**Notes: how much HF stops carrier growth in H2/F2 traces?**

I seed a flow of H2 and F2 traces with a small known dose of F atoms and record n, the number of H2 molecules lost per seeded F atom. H2 and F2 stay fixed between runs; x = [HF]/[F2] is set by added HF. The data are made for this exercise and rounded as readings are; ± is one standard deviation, errors in n are independent, and x is taken as exact.

Run 1: x₁ = 2.5, n₁ = 22.5 ± 0.3
Run 2: x₂ = 8, n₂ = 5.23 ± 0.03
Run 3: x₃ = 40, n₃ = 3.54 ± 0.02

Wanted: the quenching parameter, the yield of excited HF, and the x below which the mean carrier population grows.

**Model**

F reacts with H2 with probability p, giving H and on average a₁ excited HF. H reacts with F2 with probability q, giving F and on average a₂ excited HF. Otherwise the atom is lost. Each excited HF either splits one F2 into 2F, with probability b, or is deactivated by HF; either event ends its activity. I take p, q, a₁ and a₂ as independent of x, F + H2 as the only H2 loss, and the dose as too small to change the composition.

One F atom leads to a mean number of next-generation F atoms

m = p[q + 2b(a₁ + q a₂)].

The mean carrier population grows if m > 1. For m < 1 the generations sum to 1/(1 − m) F atoms per seed, each consuming p H2 on average, so n = p/(1 − m).

With r the ratio of the deactivation to the splitting rate constant, b = 1/(1 + r x). Writing z = 1/n, w = 1/p − q and S = 2(a₁ + q a₂),

z = w − S/(1 + r x).

So my data fix w, S and r, but not p, q, a₁ and a₂ separately.

**Inversion**

Subtracting runs in pairs removes w; dividing the differences removes S:

g = (z₂ − z₁)(x₃ − x₂)/[(z₃ − z₂)(x₂ − x₁)] = (1 + r x₃)/(1 + r x₁).

Hence

r = (g − 1)/(x₃ − g x₁)
S = (z₂ − z₁)(1 + r x₁)(1 + r x₂)/[r(x₂ − x₁)]
w = z₁ + S/(1 + r x₁).

The threshold m = 1 is z = 0:

x_c = (S/w − 1)/r.

**Errors**

To first order, σ(zᵢ) = σ(nᵢ)/nᵢ², and

dzᵢ = dw − dS/(1 + r xᵢ) + S xᵢ dr/(1 + r xᵢ)².

These three equations read dz = J dθ, with θ = (w, S, r). The covariance of θ is therefore C = J⁻¹ D (J⁻¹)ᵀ, where D is diagonal with entries σ(zᵢ)². For the threshold,

dx_c = (−S dw/w² + dS/w − x_c dr)/r,

so σ(x_c)² = v C vᵀ, with v the row of coefficients of dw, dS and dr.

**Result**

r = 0.503 ± 0.034
a₁ + q a₂ = S/2 = 0.301 ± 0.009
1/p − q = w = 0.311 ± 0.002
x_c = 1.858 ± 0.019

Since S > w, the mean carrier population in the model grows without HF. Because b falls as x rises, it no longer grows above x_c. The relative error of x_c is smaller than that of r: the correlations in C matter, so I carry the whole matrix through.

The quantity z = (1 − m)/p is plotted against x, with w = 0.311, S = 0.602 and r = 0.503 held fixed; the points are 1/n from the three runs. The curve passes through all three points by construction, since three data fix three parameters. It crosses zero at x_c, just below run 1, and is negative at smaller x, where m > 1 and z can no longer be read as 1/n.

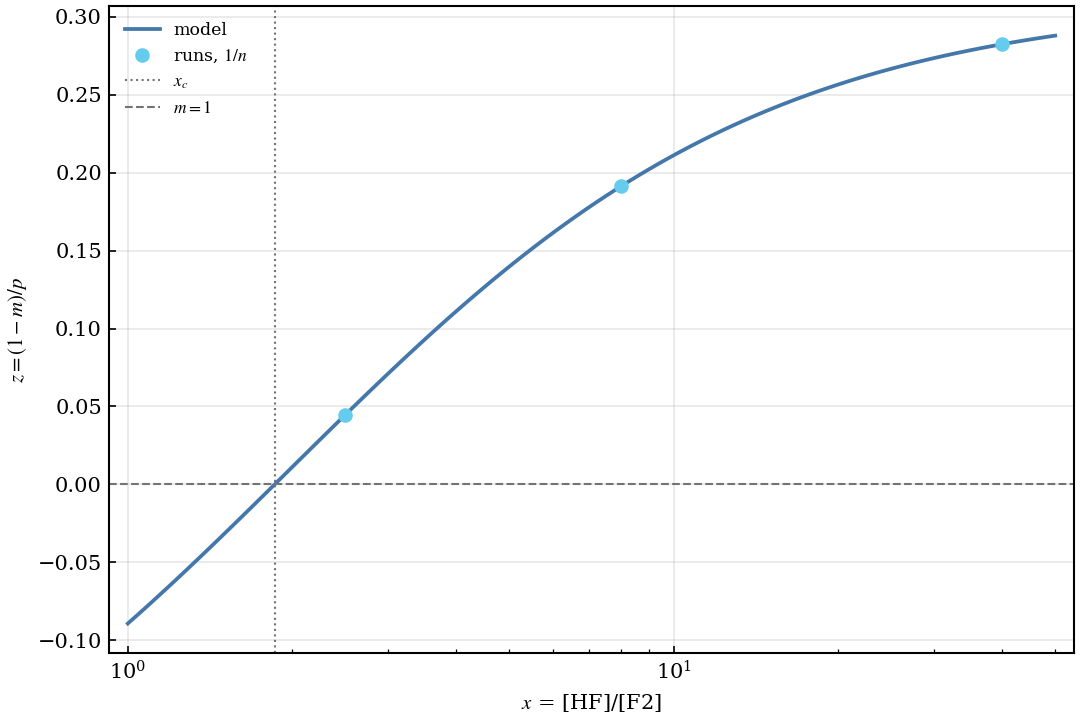

